WATER THRESHOLD FOR ALUMINA FORMATION ON AN ALUMINIUM-CONTAINING ARSENIDE

1. System and conventions

An arsenide containing AlAs is in contact with a gas of H2, H2O and As4. The arsenide is either pure AlAs or a solid solution such as (Al,Ga)As. The question is at which water pressure a separate alumina phase becomes stable.

Reaction, written for one mole of Al2O3:

2 AlAs + 3 H2O = Al2O3 + 3 H2 + (1/2) As4   (1)

Element balance: 2 Al, 2 As, 6 H and 3 O on each side.

Premises:
(a) Temperature T and total pressure are constant and uniform.
(b) The gas is an ideal mixture.
(c) Alumina is a pure bulk phase. Its interface energy and strain energy are set to zero.
(d) The effect of pressure on the chemical potentials of the solids is set to zero.
(e) Reaction (1) is the sole reaction considered. No other condensed phase forms.
(f) The gas supply holds the partial pressures at the surface fixed, except where a closed vessel is named.

Symbols:
P_i = partial pressure of species i, with its unit.
p° = standard pressure, 1 bar.
p_i = P_i/p°, a pure number.
a = activity of AlAs in the arsenide, relative to pure AlAs at the same T. Pure AlAs has a = 1.
p_w = the threshold value of p_H2O.
R = gas constant. All molar reaction quantities refer to (1) as written.

p_As4 is the partial pressure of the molecule As4, not the total arsenic content of the gas.

2. Chemical potentials

For a pure ideal gas the molar volume is RT/P, so (∂μ/∂P)_T = RT/P. Integration from p° to P gives

μ(P) = μ° + RT ln(P/p°).

In an ideal gas mixture each species has the chemical potential of the pure gas at its partial pressure:

μ_i = μ_i° + RT ln p_i   for H2, H2O, As4.   (2)

For the solids, the definition of activity and premises (c) and (d) give

μ_AlAs = μ°_AlAs + RT ln a,   μ_Al2O3 = μ°_Al2O3.   (3)

3. Gibbs energy of reaction

Let the reaction advance by dξ moles. The amounts change by dn_i = ν_i dξ, with

ν = −2 (AlAs), −3 (H2O), +1 (Al2O3), +3 (H2), +1/2 (As4).

At constant T and total pressure, dG = Σ μ_i dn_i. Hence

dG/dξ = Σ ν_i μ_i ≡ Δ_rG.

Insert (2) and (3), and collect the standard terms in ΔG° = Σ ν_i μ_i°:

Δ_rG = ΔG° + RT [3 ln p_H2 + (1/2) ln p_As4 − 3 ln p_H2O − 2 ln a].   (4)

Define the equilibrium constant by

ln K = −ΔG°/(RT).   (5)

4. The threshold

At the threshold the two sides of (1) are in balance, Δ_rG = 0. Equation (4) with p_H2O = p_w becomes

ln K = 3 ln p_H2 + (1/2) ln p_As4 − 3 ln p_w − 2 ln a.

This is the law of mass action:

K = p_H2³ p_As4^(1/2) / (a² p_w³).

Solve for the water term:

3 ln p_w = 3 ln p_H2 + (1/2) ln p_As4 − ln K − 2 ln a.

Divide by 3 and take the exponential:

p_w = p_H2 p_As4^(1/6) K^(−1/3) a^(−2/3).   (6)

5. Which side is stable

Subtract the threshold condition from (4) at the same T, p_H2, p_As4 and a. Every term except the water term cancels:

Δ_rG = −3RT ln(p_H2O/p_w).   (7)

Three cases follow.

p_H2O > p_w: Δ_rG < 0. Formation of alumina lowers G, so separate alumina is stable.
p_H2O = p_w: Δ_rG = 0. Arsenide and alumina coexist.
p_H2O < p_w: Δ_rG > 0. The reverse reaction lowers G, and alumina in contact with this gas and arsenide is reduced.

The logarithm in (7) has one zero, so there is one threshold for each set of T, p_H2, p_As4 and a.

For pure AlAs under fixed partial pressures, Δ_rG does not change as the reaction advances. Above the threshold, equilibrium is therefore reached when all AlAs has been converted.

In a closed vessel the partial pressures change with ξ. If both solids remain at equilibrium, G has its minimum at dG/dξ = 0. Equation (6) then holds with the final partial pressures.

6. Independence of the standard pressure

With pressures restored, (6) reads

P_w = P_H2 (P_As4/p°)^(1/6) K^(−1/3) a^(−2/3).

Now choose another standard pressure b p°. By (2), each gaseous μ_i° rises by RT ln b. The gas coefficients in (1) sum to 3 + 1/2 − 3 = 1/2, so ΔG° rises by (1/2) RT ln b. By (5),

K_new = K b^(−1/2),   K_new^(−1/3) = K^(−1/3) b^(1/6).

The arsenic factor changes by b^(−1/6). The two changes cancel, and P_w is unchanged. A value of K must therefore be used with the standard pressure for which it was stated.

7. Response to gas and solid

From the logarithm of (6), with the other variables fixed:

∂ ln p_w/∂ ln p_H2 = 1
∂ ln p_w/∂ ln p_As4 = 1/6
∂ ln p_w/∂ ln a = −2/3

More hydrogen raises the threshold in proportion. More As4 raises it with the power 1/6. A lower AlAs activity raises it with the power 2/3.

Total pressure: let P be the total pressure divided by p°, and y_i the mole fractions, so p_i = y_i P. Division of (6) by P gives the threshold mole fraction of water:

y_w = y_H2 y_As4^(1/6) P^(1/6) K^(−1/3) a^(−2/3).

At fixed y_H2, y_As4, a and T, it grows as P^(1/6).

8. Activity of AlAs and activity of aluminium

The two activities are linked by the formation equilibrium

Al + (1/4) As4 = AlAs,   K_f = a/(a_Al p_As4^(1/4)).

Here a_Al is the activity of aluminium relative to the pure metal. It is defined by the chemical potential of Al and needs no metal phase to be present. Insert a = K_f a_Al p_As4^(1/4) into (6). The arsenic exponent becomes 1/6 − (2/3)(1/4) = 0, and

p_w = p_H2 (K K_f²)^(−1/3) a_Al^(−2/3).   (8)

The product K K_f² is the equilibrium constant of 2 Al + 3 H2O = Al2O3 + 3 H2, because that reaction is (1) plus twice the formation reaction.

Equation (8) explains the arsenic factor in (6). At fixed a, more As4 lowers a_Al, and the lower aluminium activity raises the water threshold. At fixed a_Al, the As4 pressure has no further effect.

9. Dilution in an ideal solid solution

Take n_1 moles of AlAs and n_2 moles of GaAs, mixed ideally on the group-III sublattice. The Gibbs energy of mixing is

G_mix = RT [n_1 ln(n_1/(n_1+n_2)) + n_2 ln(n_2/(n_1+n_2))].

Differentiate with respect to n_1. The derivatives of the two logarithms contribute

n_1 [1/n_1 − 1/(n_1+n_2)] − n_2/(n_1+n_2) = 1 − 1 = 0.

What remains is RT ln x, with x = n_1/(n_1+n_2). Comparison with (3) gives a = x. In this ideal solution

p_w(x) = p_w(1) x^(−2/3).

Dilution of AlAs raises the threshold.

The same relation can be read for a fixed water pressure. Set p_w = p_H2O in (6) and solve for the activity:

a* = (p_H2/p_H2O)^(3/2) p_As4^(1/4) K^(−1/2).   (9)

Alumina is stable for a > a*. Division of (9) by the corresponding expression at the threshold of pure AlAs gives the shorter form

a* = (p_w(1)/p_H2O)^(3/2).   (10)

Consider an ideal solution with initial fraction x_0 > a* and a* < 1. Let it stay homogeneous while GaAs remains unreacted. Alumina formation removes AlAs and lowers x until x = a*. If n is the initial amount of group-III atoms and m the amount of AlAs removed,

(x_0 n − m)/(n − m) = a*,   so   m = n (x_0 − a*)/(1 − a*).

The amount of Al2O3 formed is m/2.

10. Temperature

Let ΔH° and ΔS° be constant over the temperature range considered. Then ΔG° = ΔH° − TΔS°, and (5) gives

ln K = −ΔH°/(RT) + ΔS°/R.   (11)

Insert this into the logarithm of (6):

ln p_w = ln p_H2 + (1/6) ln p_As4 − (2/3) ln a + ΔH°/(3RT) − ΔS°/(3R).

At fixed p_H2, p_As4 and a,

∂ ln p_w/∂T = −ΔH°/(3RT²).   (12)

For an exothermic reaction, ΔH° < 0, and the threshold rises with temperature.

11. Numerical illustration: AlAs at 700 °C in 100 mbar hydrogen

Conditions:
T = 973.15 K
P_H2 = 100 mbar, so p_H2 = 0.100
P_As4 = 0.1 mbar, so p_As4 = 1.00 × 10⁻⁴
a = 1, pure AlAs

Model thermochemistry for (1), with p° = 1 bar:
assumed ΔH° = −640 kJ/mol
assumed ΔS° = −80 J/(mol K)

The results below belong to this model.

Step 1. Standard Gibbs energy:
ΔG° = ΔH° − TΔS° = −562 kJ/mol.

Step 2. Equilibrium constant, from (5):
ln K = 69.5, K = 1.49 × 10³⁰.

Step 3. Factors in (6):
p_As4^(1/6) = 0.215
K^(−1/3) = 8.76 × 10⁻¹¹

Step 4. Threshold:
p_w = 1.89 × 10⁻¹²
P_w = 1.89 × 10⁻⁷ Pa
P_w/P_H2 = 1.89 × 10⁻¹¹

Step 5. Comparison with a chosen water content. Let P_H2O/P_H2 = 10⁻⁹. Then p_H2O/p_w = 53.0, which lies above the threshold. Equation (7) gives

Δ_rG = −96.4 kJ/mol per mole of Al2O3.

Separate alumina is stable on AlAs in this gas. By (10), the same gas reaches balance with a solid solution at a* = 0.00259. An arsenide with a smaller AlAs activity forms no separate alumina under the stated premises.

Step 6. Temperature response at this point, from (12):
∂ ln p_w/∂T = 0.0271 per K.

Up to what temperature does the water content of step 5 still form separate alumina? The plot shows the model threshold ratio P_w/P_H2 against temperature for three AlAs activities, with P_As4 held at 0.1 mbar, and the horizontal line marks P_H2O/P_H2 = 10⁻⁹. Alumina is stable where a curve lies below this line; each curve rises with temperature and crosses it, and the crossing comes at a lower temperature when the AlAs activity is smaller.

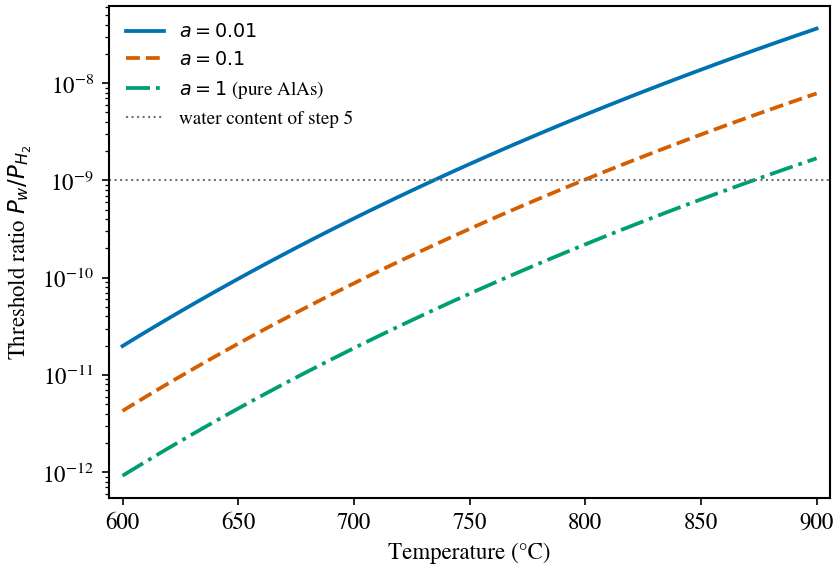

Result: for the model AlAs at 700 °C in 100 mbar hydrogen with 0.1 mbar As4, the water threshold for separate alumina is P_w = 1.89 × 10⁻⁷ Pa.